# B atom, modes 3 and 4 together

Harmonic spring model of a honeycomb sheet, with round trial parameters and no particular crystal in mind. I followed one B atom along its starting direction. The dashed swings keep their height, but the blue ones nearly vanish midway and then recover. Where has the motion gone?

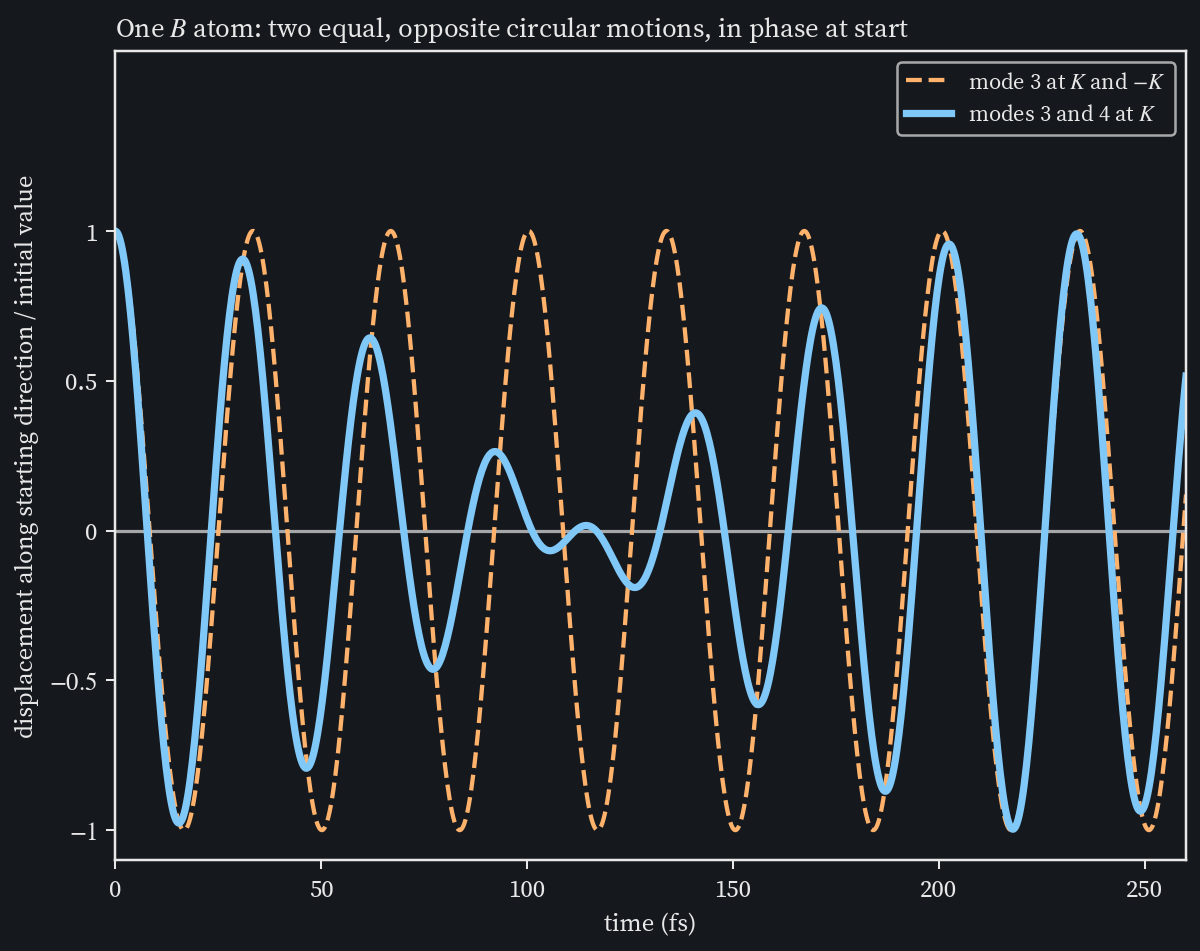

**Idea 1:** the atom comes almost to rest, its motion handed to its neighbours.

**Idea 2:** it swings as widely as ever, but along a line that has turned.

Quick sum for idea 2. At $K$, mode 3 carries B clockwise at 29.9 THz and mode 4 carries it counterclockwise at 34.4 THz. I read the time at the middle of the quiet stretch and multiply by the difference, 4.5 THz: mode 4 is half a turn ahead. The line of swing turns by half that lead, so a quarter turn. It now lies square to the direction I plotted.

The timing fits, but two oscillations along one fixed line, with these same frequencies, would draw the same blue curve.

**Next run:** plot the perpendicular displacement for one full swing around the quiet time. Idea 1 predicts almost nothing there, idea 2 nearly $\pm1$. Control: the dashed pair has equal frequencies, so its perpendicular displacement must stay zero throughout.